# Temperature tolerance of the residual layer in thermal imprint

A stamp protrusion pressed into a molten thermoplastic resist leaves a residual layer of thickness $h$. For a long Newtonian squeeze flow at fixed pressure and hold time, with a viscosity that follows the Williams–Landel–Ferry (WLF) law, the thickness depends on the temperature $T$ as

$$
\frac{d\ln h}{dT}=-\frac{\ln 10}{2}\,\frac{C_1C_2}{(C_2+T-T_r)^2}.
$$

Here $T_r$ is the reference temperature of the WLF law, and $C_1$ and $C_2$ are its constants. The derivation has three parts: the thinning law under one protrusion, the temperature dependence of its viscosity, and the comparison of two places on a wafer that differ in temperature.

## Premises and conventions

1. Each protrusion is a long flat stripe of width $s$. The coordinate $x$ runs across the stripe from $-s/2$ to $s/2$, and $z$ runs from the wafer surface at $z=0$ to the stamp surface at $z=h(t)$. Flow along the stripe is zero.
2. The resist is an incompressible Newtonian liquid. Its viscosity $\eta$ depends on temperature but not on pressure or shear rate.
3. The initial thickness $h_0$ is much smaller than $s$, and inertia is neglected. The flow then obeys the lubrication equations, in which the pressure $p$ is uniform through the thickness.
4. The liquid does not slip at the wafer or at the stamp.
5. The cavities beside the stripe stay partly empty during the hold. The pressure at both stripe edges is the cavity pressure $p_c$.
6. The mean excess pressure $P$ on the stripe, measured relative to $p_c$, is constant during the hold time $t$. It is the same for all stripes on the wafer.
7. The stamp is rigid across one stripe but compliant across the wafer. Each stripe can therefore sink to its own thickness.
8. The temperature is constant in time and uniform under one stripe. It may differ from stripe to stripe.

Premises 6 to 8 allow the wafer to be treated as a set of independent stripes, with the same $P$, $t$, $s$ and $h_0$ but different local viscosities.

## Step 1: flow under the stripe

Let $v(x,z)$ be the liquid velocity along $x$. The lubrication form of the momentum balance is

$$
\eta\,\frac{\partial^2 v}{\partial z^2}=\frac{dp}{dx}.
$$

The right side does not depend on $z$, so two integrations give a quadratic in $z$. The no-slip conditions $v=0$ at $z=0$ and $z=h$ fix both integration constants:

$$
v=\frac{1}{2\eta}\,\frac{dp}{dx}\,z(z-h).
$$

The volume flux per unit stripe length is the integral of this velocity over the gap. Since $\int_0^h z(z-h)\,dz=h^3/3-h^3/2=-h^3/6$,

$$
q(x)=\int_0^h v\,dz=-\frac{h^3}{12\eta}\,\frac{dp}{dx}.
$$

The minus sign states that liquid flows towards lower pressure.

## Step 2: from closing speed to pressure

Consider the liquid between the stripe centre and position $x>0$. Its volume per unit length is $xh$. By symmetry no liquid crosses the centre plane, so the loss of volume equals the flux through the plane at $x$:

$$
q(x)=-x\,\dot h,\qquad \dot h=\frac{dh}{dt}.
$$

During imprint $\dot h<0$, which makes $q$ positive for $x>0$. Equating the two expressions for $q$ gives

$$
\frac{dp}{dx}=\frac{12\eta\,\dot h\,x}{h^3}.
$$

Integration with $p=p_c$ at $x=\pm s/2$ yields a parabolic pressure profile:

$$
p-p_c=\frac{6\eta\,\dot h}{h^3}\left(x^2-\frac{s^2}{4}\right).
$$

Both factors are negative inside the stripe, so the excess pressure is positive there.

The load per unit stripe length is $Ps$. It must balance the integral of the excess pressure:

$$
Ps=\frac{6\eta\,\dot h}{h^3}\left(\frac{s^3}{12}-\frac{s^3}{4}\right)=-\frac{\eta\,\dot h\,s^3}{h^3}.
$$

Solving for the closing speed gives

$$
\dot h=-\frac{P h^3}{\eta s^2}.
$$

The factor $h^3$ slows the stripe as the film thins: at half the thickness, the same pressure produces one eighth of the closing speed.

## Step 3: the thinning law

The chain rule turns the last equation into one with a constant right side:

$$
\frac{d}{dt}\left(\frac{1}{h^2}\right)=-\frac{2\dot h}{h^3}=\frac{2P}{\eta s^2}.
$$

Since $P$ and $\eta$ are constant during the hold, integration from $h_0$ at time zero gives

$$
\frac{1}{h^2}=\frac{1}{h_0^2}+\frac{2Pt}{\eta s^2}.
$$

Define the long-flow thickness

$$
h_L=s\sqrt{\frac{\eta}{2Pt}}.
$$

The thinning law then reads $1/h^2=1/h_0^2+1/h_L^2$. A long flow is one for which $h_L\ll h_0$. In this limit the first term on the right drops out and $h\to h_L$. The residual layer has lost its memory of the initial thickness, and

$$
\ln h=\frac12\ln\eta+\frac12\ln\frac{s^2}{2Pt}.
$$

At fixed $P$, $t$ and $s$ the last term is constant. A small relative change in viscosity therefore produces half that relative change in thickness:

$$
\frac{d\ln h}{dT}=\frac12\,\frac{d\ln\eta}{dT}.
$$

This is the origin of the factor $1/2$ in the final result.

## Step 4: the viscosity above the reference temperature

The WLF law is written with common logarithms. With $\eta_r$ the viscosity at $T_r$,

$$
\log_{10}\frac{\eta}{\eta_r}=-\frac{C_1(T-T_r)}{C_2+T-T_r},
$$

where $C_1>0$ is a pure number and $C_2>0$ is a temperature difference. The law is assumed for all temperatures used here, with $T\ge T_r$.

It is convenient to define $D=C_2+T-T_r$. Substituting $T-T_r=D-C_2$ separates a constant from the temperature-dependent part:

$$
\log_{10}\frac{\eta}{\eta_r}=-C_1+\frac{C_1C_2}{D}.
$$

Multiplication by $\ln 10$ converts to the natural logarithm. Because $dD/dT=1$, differentiation gives

$$
\frac{d\ln\eta}{dT}=-\ln 10\;\frac{C_1C_2}{D^2}.
$$

The result does not depend on which reference temperature describes a given liquid. Suppose the reference is moved from $T_r$ to $T_r'$. Subtracting the law at $T_r'$ from the law at $T$ gives the same functional form with

$$
C_2'=C_2+T_r'-T_r,\qquad C_1'=\frac{C_1C_2}{C_2'}.
$$

Hence $C_1'C_2'=C_1C_2$ and $C_2'-T_r'=C_2-T_r$. Both the numerator and $D$ keep their values. The constants must, however, be used with the reference temperature to which they belong.

## Step 5: the sensitivity and its trend

Combining Steps 3 and 4, and defining

$$
B=\frac{\ln 10}{2}\,C_1C_2,\qquad S=\frac{B}{D^2},
$$

gives the stated result in compact form:

$$
\frac{d\ln h}{dT}=-S=-\frac{B}{(C_2+T-T_r)^2}.
$$

The quantity $B$ has the unit of temperature, and $S$ is a relative thickness change per kelvin. The negative sign means that a hotter stripe leaves a thinner residual layer.

The size of the sensitivity falls with temperature, because

$$
\frac{dS}{dT}=-\frac{2S}{D}<0.
$$

The absolute sensitivity $|dh/dT|=hS$ falls as well. Both factors decrease as the resist is heated:

$$
\frac{d(hS)}{dT}=-hS\left(S+\frac{2}{D}\right)<0.
$$

Pressure, time and stripe width do not appear in $S$. They set the thickness, while the temperature and the WLF constants set its relative sensitivity. A process can therefore be moved to a higher temperature and its hold time shortened to restore the thickness. Within the long-flow limit it keeps the smaller value of $S$ that belongs to the higher temperature.

## Step 6: a finite temperature difference across the wafer

The derivative describes an infinitesimal change. For a wafer with a centre at $T$ and an edge at $T-\Delta T$, where $\Delta T>0$, the long-flow thickness ratio follows without linearisation. Let subscripts $c$ and $e$ denote centre and edge, so that $D_e=D_c-\Delta T$. Since $P$, $t$ and $s$ are equal at both places,

$$
\ln\frac{h_e}{h_c}=\frac12\ln\frac{\eta_e}{\eta_c}
=B\left(\frac{1}{D_e}-\frac{1}{D_c}\right)
=\frac{B\,\Delta T}{D_cD_e}.
$$

The linear estimate based on the centre temperature is $S_c\Delta T=B\Delta T/D_c^2$. The finite result is larger by the factor $D_c/D_e$, because the sensitivity increases towards the cooler edge.

The same equation gives the temperature tolerance. Let the edge layer be allowed to exceed the centre layer by a fraction $r$, so that $h_e/h_c=1+r$ at the limit. With $\ell=\ln(1+r)$, the condition is

$$
\ell D_c(D_c-\Delta T)=B\,\Delta T.
$$

Collecting the terms in $\Delta T$ gives

$$
\Delta T_{\max}=\frac{\ell D_c^2}{B+\ell D_c}.
$$

The edge must also satisfy $T-\Delta T_{\max}\ge T_r$ for the assumed range of the WLF law. Differentiation with respect to $D_c$ shows how the tolerance changes with hold temperature:

$$
\frac{d\Delta T_{\max}}{dD_c}=\frac{\ell D_c(2B+\ell D_c)}{(B+\ell D_c)^2}>0.
$$

At a fixed fractional thickness budget, a hotter process therefore accepts a larger temperature difference.

## Step 7: what the long-flow condition contributes

The trend found above rests on $h_L\ll h_0$. Retaining the initial thickness shows where that condition enters. Define $u=h^2/h_0^2$, which lies between zero and one for $t>0$. Multiplying the thinning law by $h^2$ gives $1=u+h^2/h_L^2$, or

$$
\frac{h^2}{h_L^2}=1-u.
$$

Differentiating the full thinning law at fixed $P$, $t$, $s$ and $h_0$ gives

$$
-\frac{2}{h^3}\frac{dh}{dT}=-\frac{1}{h_L^2}\,\frac{d\ln\eta}{dT}.
$$

Multiplication by $-h^2/2$ and use of $d\ln\eta/dT=-2S$ lead to

$$
\frac{d\ln h}{dT}=-(1-u)S.
$$

The factor $1-u$ reduces the sensitivity of a film that has not thinned far. At the start of the hold $u=1$, and the thickness is $h_0$ at every temperature.

Heating has two opposing effects on this full sensitivity: $S$ decreases, but $1-u$ increases because the film becomes thinner. To find which effect prevails, use $du/dT=2u\,d\ln h/dT=-2u(1-u)S$. The product rule then gives

$$
\frac{d}{dT}\bigl[(1-u)S\bigr]=2(1-u)S\left(uS-\frac1D\right).
$$

The relative sensitivity falls on heating if $uS<1/D$. Inserting $S=B/D^2$ turns this into a condition on the thickness:

$$
\frac{h^2}{h_0^2}<\frac{D}{B}.
$$

If the condition holds at one temperature, it holds at all higher temperatures for the same pressure and time, because the left side falls on heating and the right side rises. In the long-flow limit $u\to0$, so the condition is satisfied and the result of Step 5 is recovered.

## Numerical illustration: a 2 K centre-to-edge difference

Consider a wafer whose edge is 2 K cooler than its centre. It carries a model thermoplastic resist with an assumed glass transition at 380 K, which serves as the reference temperature $T_r$. The assumed WLF constants are $C_1=$ 15 and $C_2=$ 50 K, and the assumed viscosity at $T_r$ is 10¹² Pa s. The results below belong to this model.

The stamp stripes are 20 µm wide, the initial film is 500 nm thick, and the mean excess pressure is 2 MPa for 60 s. Two centre temperatures are compared, 440 K and 470 K. The edge layer may exceed the centre layer by 10 %.

The WLF constants give $B=$ 863 K. At the lower centre temperature $D_c=$ 110 K, so

$$
S=\frac{B}{D_c^2}
$$

equals 7.14 % per kelvin. At the higher centre temperature $D_c=$ 140 K, and $S$ falls to 4.41 % per kelvin.

The table lists thicknesses from the full thinning law, including $h_0$. The long-flow excess is $\exp[B\Delta T/(D_cD_e)]-1$, and the tolerance is $\Delta T_{\max}$ from Step 6.

| Quantity | Centre at 440 K | Centre at 470 K |
|---|---:|---:|
| Centre viscosity (Pa s) | 6580 | 228 |
| Centre thickness (nm) | 102 | 19.5 |
| Edge thickness (nm) | 118 | 21.3 |
| Edge excess, full law (%) | 14.8 | 9.33 |
| Edge excess, long flow (%) | 15.6 | 9.35 |
| Long-flow tolerance (K) | 1.32 | 2.13 |

At the lower temperature the wafer exceeds the thickness budget, and its temperature difference is larger than the tolerance. At the higher temperature it meets the budget. The condition of Step 7 is also satisfied at the cooler edge of the first process: $h^2/h_0^2$ is 0.0554, below $D/B=$ 0.125.

The edge excess from the full thinning law rises to a maximum and then falls as the centre temperature increases, approaching the long-flow result, which falls throughout. Both are plotted for an edge 2 K cooler than the centre, with the pressure of 2 MPa, the hold of 60 s, the stripe width of 20 µm and the initial thickness of 500 nm held fixed. The full law also meets the budget at the cool end of the plot, but only because the film has barely thinned there.

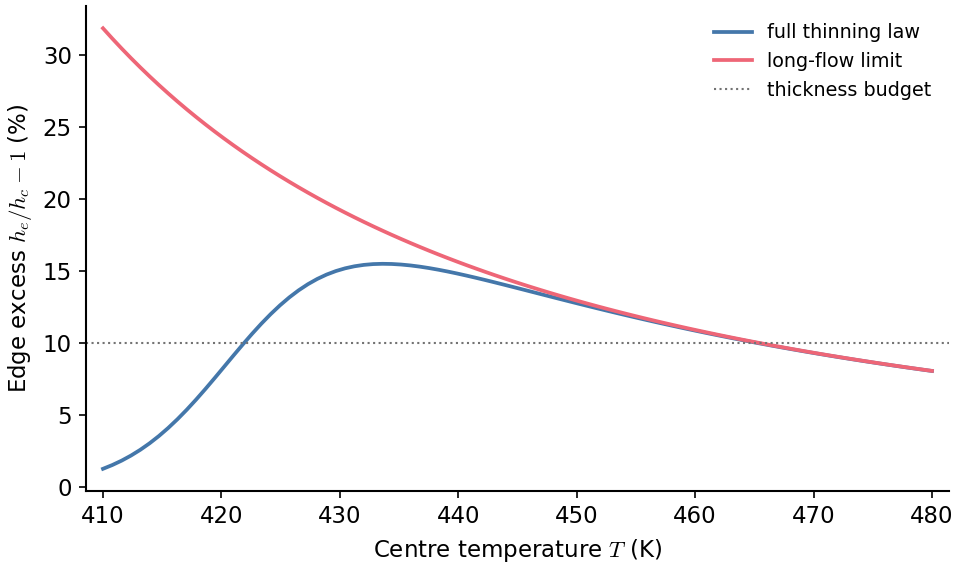

The hotter process at the same hold time also leaves a thinner layer. To restore the centre thickness of 102 nm, the ratio $t/\eta$ at the centre must be the same in both processes. This requires a hold of 2.08 s at 470 K. The edge thickness is then 112 nm, an excess of 8.90 %, compared with 14.8 % at 440 K. For equal centre thickness, the same 2 K difference thus produces a smaller thickness spread further above the glass transition.